# Temperature sensitivity of a free-evaporation source

## Question

A boat holds silver at $T_0$ = 1300 K. Model the charge as a source with an assumed molar enthalpy of evaporation $\Delta H$ = 270 kJ/mol; the numbers below belong to this model. How do the deposition rate and its temperature sensitivity respond to each of the five changes below, made one at a time?

## Premises and result

- The source has a uniform temperature $T$. Its vapour is an ideal gas of atoms of mass $m$, and the molar volume of the condensed phase is set to zero.
- Evaporation is free: no atoms return, and emission does not depend on the presence of vapour.
- The evaporation coefficient $\alpha$, the area $A$ and $\Delta H$ do not depend on $T$.
- Geometry, angular distribution, sticking fraction and film density are fixed. The deposition rate $r$ is then proportional to $AJ$, with $J$ the emitted number of atoms per area and time.

Saturated vapour at pressure $p$ has number density $p/k_BT$. The Maxwell distribution gives a flux $(p/k_BT)\sqrt{k_BT/2\pi m}$ onto the surface. A fraction $\alpha$ condenses, and in equilibrium an equal flux leaves. That emission persists in vacuum (Hertz–Knudsen law):

$$J=\frac{\alpha\,p(T)}{\sqrt{2\pi m k_BT}}. \tag{1}$$

The Clausius–Clapeyron equation with vapour molar volume $RT/p$, where $R$ is the gas constant, gives $d\ln p/d\ln T=\Delta H/RT\equiv b$. The sensitivity is therefore

$$S\equiv\frac{d\ln r}{d\ln T}=\frac{d\ln J}{d\ln T}=\frac{\Delta H}{RT}-\frac12 . \tag{2}$$

To first order, $\delta r/r=S\,\delta T/T$. Subscript 0 marks the unchanged source at $T_0$: $b_0$ = 24.98 and $S_0$ = 24.48, or 1.88 % in rate per kelvin.

For a finite step $T=T_0(1+x)$, integrate (2) over $\ln T$:

$$\ln\frac{r}{r_0}=\frac{b_0x}{1+x}-\frac12\ln(1+x). \tag{3}$$

## 1. The temperature is off by ±1 %

**Reasoning.** Since $S_0>0$, the rate follows the sign of the error, by about 24.5 %. Expanding (3),

$$\frac{r}{r_0}=1+S_0x+\frac12\left(S_0^2-2S_0-\frac12\right)x^2+\dots$$

The coefficient of $x^2$ is 275, which is positive. Overheating should add more rate than equal underheating removes.

The upward bend of the full result (3) keeps it above the first-order line on both sides of $T_0$, as the plot of the relative change of rate against $x$ shows for $T_0$ = 1300 K and $\Delta H$ = 270 kJ/mol. The second-order curve follows (3) closely between the marked errors of ±1 %. Farther out it understates both the gain from overheating and the loss from underheating.

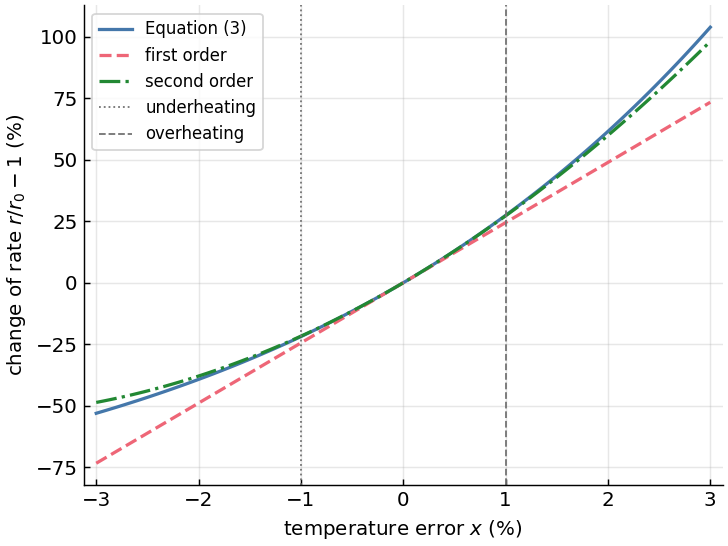

**Calculation.** Relative change of rate:

| Temperature error | First order | Second order | Equation (3) |
|---|---|---|---|
| +13 K | +24.5 % | +27.2 % | +27.4 % |
| −13 K | −24.5 % | −21.7 % | −21.9 % |

## 2. The operating point moves to $T_1$ = 1400 K

**Reasoning.** The rate rises, but $b\propto1/T$, so $S$ falls to a lower value $S_1$. The rate factor must lie between $(T_1/T_0)^{S_1}$ and $(T_1/T_0)^{S_0}$.

A relative rate tolerance $\varepsilon$ allows, to first order, a temperature error $\delta T=\varepsilon T/S$. From $dS/d\ln T=-b$,

$$\frac{d\ln\delta T}{d\ln T}=1+\frac bS=2+\frac1{2S}.$$

The allowed error should widen by about 16 %.

**Calculation.** Equation (2) gives $S_1$ = 22.70. Equation (3) gives a rate factor of 5.74, between the bounds 5.38 and 6.14. For $\varepsilon$ = 2 %, the allowed error grows from 1.06 K to 1.23 K, by 16.2 %.

## 3. The enthalpy is 10 % larger at the same temperature

**Reasoning.** The term $b$ grows in proportion to $\Delta H$, while the subtracted $1/2$ stays fixed. The relative rise of $S$ thus exceeds that of $\Delta H$ by the factor $b_0/S_0$ = 1.02, and the allowed error shrinks. The rate at $T_0$ is not determined by this change, because $\Delta H$ fixes the slope of $\ln p$ and leaves its integration constant open.

**Calculation.** $S$ becomes 26.98, up by 10.2 %. The allowed error falls to 0.964 K. Overheating by 1 % now adds 30.6 % to the rate.

## 4. The evaporating area is halved

**Reasoning.** A constant factor drops out of a logarithmic derivative: the rate halves and $S$ is unchanged. Halving $\alpha$ does the same.

Restoring the rate by heating needs $x\approx\ln2/S_0$, or 36.8 K. This is an underestimate: $S$ falls on heating, so the gain in $\ln r$ is less than $S_0\ln(1+x)$, which is less than $S_0x$.

**Calculation.** Setting the right side of (3) equal to $\ln2$ gives a rise of 37.9 K. At the restored rate, $S$ = 23.77, below $S_0$.

## 5. The evaporation coefficient is thermally activated

Replace the premise of constant $\alpha$ by

$$\alpha=\alpha_0\exp\left[-\frac ER\left(\frac1T-\frac1{T_0}\right)\right],$$

with an assumed $E$ = 50 kJ/mol and $\alpha_0$ small enough that $\alpha\le1$ over the range used.

**Reasoning.** The rate at $T_0$ is unchanged. Heating now raises both $p$ and $\alpha$ in (1), so the sensitivity gains the positive term $d\ln\alpha/d\ln T=E/RT$:

$$S=\frac{\Delta H+E}{RT}-\frac12 .$$

Equation (3) holds with $b_0$ replaced by $(\Delta H+E)/RT_0$.

**Calculation.** $S$ rises by 4.63 to 29.11. Overheating by 1 % adds 33.4 % to the rate, against 27.4 % at constant $\alpha$. The allowed error for $\varepsilon$ = 2 % falls from 1.06 K to 0.893 K.